Dear colleague,

Flare adds a slowly varying background to an EUV image and removes light from the image it came from. These five problems turn that statement into a linewidth error, and then into a mask correction for a 16 nm space in a scanner of numerical aperture 0.55.

Conventions for the whole letter: lengths are at wafer scale. Intensities are divided by that of a large clear area without flare, so a clear field has intensity 1. The resist has a constant threshold Iₜ on this scale: a space opens where the intensity exceeds Iₜ. The dose, and with it Iₜ, stays fixed when flare is switched on. CD is the width of the bright space, and w is its value without flare.

PROBLEM 1. From scattered light to a background

Let I(r) be the image without flare. Scattering takes a fraction F of the light from each image point and spreads it with a kernel K(r) ≥ 0 whose integral over the plane is 1. Scattered light adds in intensity.

(a) Write the image J(r) with flare and define the surrounding bright density G.
(b) Let the image be a grating, I = Ī + M cos(2πx/p), and let K be a circular Gaussian with standard deviation s along each axis. How much of the grating's modulation is left in G?

Solution.

(a) The fraction 1 − F stays where it was. The rest arrives from all points r′ with weight K(r − r′). Hence

J(r) = (1 − F) I(r) + F G(r),
G(r) = ∫ K(r − r′) I(r′) d²r′.

G is therefore the kernel-weighted mean of the flare-free intensity around r. A pattern made of large clear areas of intensity 1 and large dark areas of intensity 0 has G equal to the kernel-weighted clear fraction, apart from the borders between the areas. This is why G is called a bright density. For finer patterns the definition by intensity is the one to use, because their mean intensity depends on which diffraction orders reach the wafer.

Two checks follow from the normalisation of K. A clear field has I = 1 and G = 1, so J = 1. The integral of J over the plane equals the integral of I whenever the latter is finite, so the kernel redistributes light without creating any.

(b) The grating does not depend on y. Integrating K over y leaves a one-dimensional Gaussian of standard deviation s. Convolution with it multiplies a cosine of wavenumber q by exp(−q²s²/2). With q = 2π/p,

G(x) = Ī + M exp(−2π²s²/p²) cos(2πx/p).

The modulation falls to a fraction ε of its original value when

s = (p/π) √(½ ln(1/ε)).

For a period of 32 nm and ε = 0.001, this gives s = 18.9 nm. A wider Gaussian leaves a smaller fraction. In the limit s ≫ p the grating contributes its mean Ī to G, and the fine structure drops out.

PROBLEM 2. From the background to a linewidth error

A bright space has its edges at x = ±w/2, where I = Iₜ. The slope has the same magnitude S = |dI/dx| at both edges, and I falls towards the outside. The normalised image log-slope is

NILS = w |d ln I/dx| = w S/Iₜ, taken at the edge.

Find the change of CD to first order in F. Allow G to differ between the two edges.

Solution.

Let the right edge move outward by δ₊. The threshold condition with flare is

(1 − F) I(w/2 + δ₊) + F G₊ = Iₜ,

where G₊ is the bright density at the right edge. The change of G over the distance δ₊ may be dropped here: it is multiplied by F, and δ₊ is itself of order F. Expand the image to first order in the shift:

I(w/2 + δ₊) = Iₜ − S δ₊.

Insert this and collect terms:

(1 − F) S δ₊ = F (G₊ − Iₜ),
δ₊ = F (G₊ − Iₜ) / [(1 − F) S].

To first order in F the factor 1 − F in the denominator becomes 1. The left edge obeys the same equation with its own density G₋, its shift δ₋ also being counted outward. The width changes by the sum of the two shifts:

ΔCD = δ₊ + δ₋ = F (G₊ + G₋ − 2Iₜ)/S.

Write G = (G₊ + G₋)/2 for the mean of the two edge values, and replace S by NILS·Iₜ/w:

ΔCD = 2 w F (G − Iₜ) / (NILS · Iₜ).

This is the central result. Its parts have a direct reading.

The factor 2 counts the two edges. A gradient of G across the space moves the edges unequally and so displaces the space, but to this order it leaves the width to the mean G.

The term +G is the light that arrives. The term −Iₜ is the light that leaves: at the edge the direct image has intensity Iₜ, and flare removes the fraction F of it.

The sign follows from their difference. A bright space widens if G > Iₜ and narrows if G < Iₜ. In a grating of fixed period the line between two spaces changes by −ΔCD.

PROBLEM 3. The image of the 16 nm space

The space belongs to a grating of equal lines and spaces, p = 2w. The wavelength is 13.5 nm. Two mutually incoherent point poles of equal weight illuminate the mask so that the undiffracted beams reach the wafer at sin θ = −λ/(2p) and +λ/(2p).

The mask model is as follows. Open areas have amplitude 1 and the absorber has amplitude 0. This fixes the magnitudes of the orders. The thickness of the absorber enters as an extra phase φ of the first order relative to the zeroth, with the assumed value φ = 0.3 rad. The lines run parallel to the plane in which the chief ray is tilted, so that mask and illumination together are mirror-symmetric about the centre of the space, x = 0. Imaging is scalar, in focus and free of aberrations, and the pupil transmits the orders that lie within the aperture and are used below.

Find the image, the threshold that prints CD = w, and NILS.

Solution.

Which orders pass? Order m leaves at sin θ₀ + mλ/p. For the first pole, orders 0 and +1 arrive at −λ/(2p) and +λ/(2p), with magnitude 0.211. This is below the aperture 0.55. Orders −1 and +2 would need magnitude 3λ/(2p) = 0.633, which is above it, and higher orders lie further out. The first pole thus gives two beams. By mirror symmetry the second pole gives orders 0 and −1.

What are their amplitudes? The Fourier coefficients of an opening of width w are

a₀ = w/p,
a₁ = (1/p) ∫ cos(2πx/p) dx = sin(πw/p)/π,

with the integral taken from −w/2 to w/2. For w = p/2 they are a₀ = 1/2 and a₁ = 1/π.

What do the beams form? The first pole gives the field

a₀ exp(−iπx/p) + a₁ exp(iφ) exp(iπx/p),

with intensity a₀² + a₁² + 2a₀a₁ cos(2πx/p + φ). Mirror symmetry turns this into the intensity of the second pole when x is replaced by −x, which gives cos(2πx/p − φ). The thick-mask phase therefore shifts the two fringe patterns in opposite directions. Their average is

I(x) = Ī + M cos(2πx/p),
Ī = a₀² + a₁² = 1/4 + 1/π²,
M = 2a₀a₁ cos φ = (cos φ)/π.

The mean is untouched by φ, while the modulation is reduced by cos φ.

The nominal edge is at x = w/2 = p/4, where the cosine vanishes. The threshold that prints the nominal width is therefore the mean,

Iₜ = Ī = 0.351.

The slope there is S = 2πM/p = 2(cos φ)/p. With w = p/2,

NILS = wS/Iₜ = (cos φ)/Iₜ = 2.72.

One consequence is useful as a reference. If the grating fills the whole range of a broad flare kernel, then G = Ī by Problem 1. Here this equals Iₜ, so ΔCD = 0. The same follows without expansion in F: at the nominal edge, J = (1 − F)Iₜ + F Iₜ = Iₜ. In this model the linewidth error of the grating comes from surroundings that differ from it in mean intensity.

PROBLEM 4. The mask bias that cancels flare

Change the width of the mask opening from w = p/2 to w + b at fixed period. Keep φ, Iₜ and G fixed. Find (a) the response of the printed width to b without flare, and (b) the bias b that restores the nominal width in the presence of flare.

Solution.

(a) Put d = b/p. The amplitudes become

a₀ = 1/2 + d,
a₁ = sin(π/2 + πd)/π = cos(πd)/π.

At the nominal edge the interference term vanishes for any d, since cos(2πx/p) = 0 there. What remains is

I(p/4) = a₀² + a₁² = Iₜ + d + [d² − sin²(πd)/π²].

Expanding the sine shows that the bracket begins with π²d⁴/3. The quadratic terms cancel. To first order the edge intensity thus rises by d = b/p. Each edge moves outward by (b/p)/S, and with S = 2(cos φ)/p the width responds as

dCD/db = 2/(pS) = 1/cos φ.

(b) Require the flared image to equal Iₜ at the nominal edge:

(1 − F)(Iₜ + d) + F G = Iₜ,

where the bracket of fourth order has been dropped. The solution is

b = p d = −p F (G − Iₜ)/(1 − F).

To first order in F this is b = −p F (G − Iₜ).

The phase φ has disappeared. It increases the linewidth error and the response to the mask bias by the same factor 1/cos φ, so their ratio does not contain it. The first-order formula of Problem 2 confirms this: with NILS·Iₜ = cos φ it reads ΔCD = p F (G − Iₜ)/cos φ, and division by −dCD/db returns b = −p F (G − Iₜ).

If the surrounding gratings receive a bias of this kind as well, their mean intensity changes by b/p to first order. The background then changes by at most F|b|/p to that order, which is second order in F because b is itself of first order. G may therefore be computed from the uncorrected layout for a first-order correction.

PROBLEM 5. The 16 nm space beside a clear area

Apply the results to the space of Problem 3. The local flare fraction is assumed to be F = 0.05. Large clear areas carry an assumed share β = 0.4 of the kernel weight around the space, and the same grating carries the rest. Replace each part by its mean intensity, and take G as equal at the two edges.

(a) Find G and the first-order linewidth error.
(b) Compare it with the solution of the threshold equation without expansion.
(c) Find the mask bias and check what it leaves.
(d) Replace the clear areas by absorber of intensity 0 and find the error again.

Solution.

(a) The clear part has intensity 1 and the grating has mean Iₜ, so

G = β + (1 − β) Iₜ = 0.611.

This exceeds Iₜ = 0.351, so the space widens. The formula of Problem 2 gives

ΔCD = 2 w F (G − Iₜ)/(NILS · Iₜ) = 0.435 nm,

which is a fraction 0.0272 of the nominal width. Inserting G and NILS·Iₜ = cos φ gives the compact form

ΔCD = 2 w F β (1 − Iₜ)/cos φ.

(b) For the cosine image the edge of the flared space is at x = CD/2, and the threshold equation reads

(1 − F)[Iₜ + M cos(πCD/p)] + F G = Iₜ.

It is solved by

CD = (p/π) arccos{ −F (G − Iₜ)/[(1 − F) M] } = 16.46 nm.

The widening is 0.458 nm. Its ratio to the first-order value is 1.053. The factor 1/(1 − F), which Problem 2 set to 1, is 1.053. The two numbers agree to within a relative difference of 0.001, so this factor accounts for nearly all of the difference between the two widths.

The plot below shows the linewidth error CD − w from this unexpanded solution against G for three flare fractions, with w = 16 nm and φ = 0.3 rad held fixed. All three curves pass through zero at G = Iₜ: the space narrows to the left of this point and widens to the right. At any other G, the magnitude of the error grows with F.

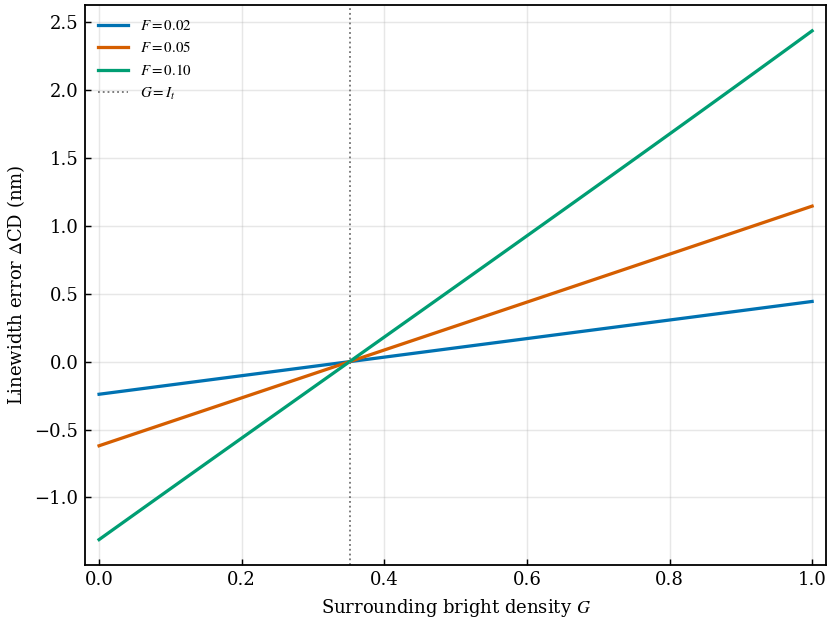

(c) The first-order bias is b = −p F (G − Iₜ) = −0.415 nm: the mask opening is made narrower. Solving the threshold equation again with the biased amplitudes a₀ and a₁ leaves an error of 0.0235 nm, less than a tenth of the uncorrected widening. Keeping the factor 1/(1 − F) gives

b = −p F (G − Iₜ)/(1 − F) = −0.437 nm.

The term left out is then of fourth order in b/p, and the printed width returns to 16 nm to better than one part in 100000. To obtain the bias on the mask itself, multiply by the reduction ratio of the scanner across the lines.

(d) With absorber in place of the clear areas, G = (1 − β) Iₜ = 0.211. This is below Iₜ, and the error changes sign:

ΔCD = −2 w F β/NILS = −0.235 nm.

The three surroundings of the same 16 nm space compare as follows, with the bias taken from Problem 4 including 1/(1 − F):

Grating throughout: ΔCD = 0, b = 0.
Clear areas with share β: ΔCD = 0.435 nm, b = −0.437 nm.
Absorber with share β: ΔCD = −0.235 nm, b = 0.237 nm.

The difference between the clear and the absorbing case is

2 w F β/(NILS · Iₜ) = 2 w F β/cos φ = 0.670 nm.

A single dose change cannot remove this difference to first order: it moves the edges of the same nominal image by the same amount in both cases. The correction must therefore follow the local product F (G − Iₜ), and for this grating the first-order mask bias is that product times −p.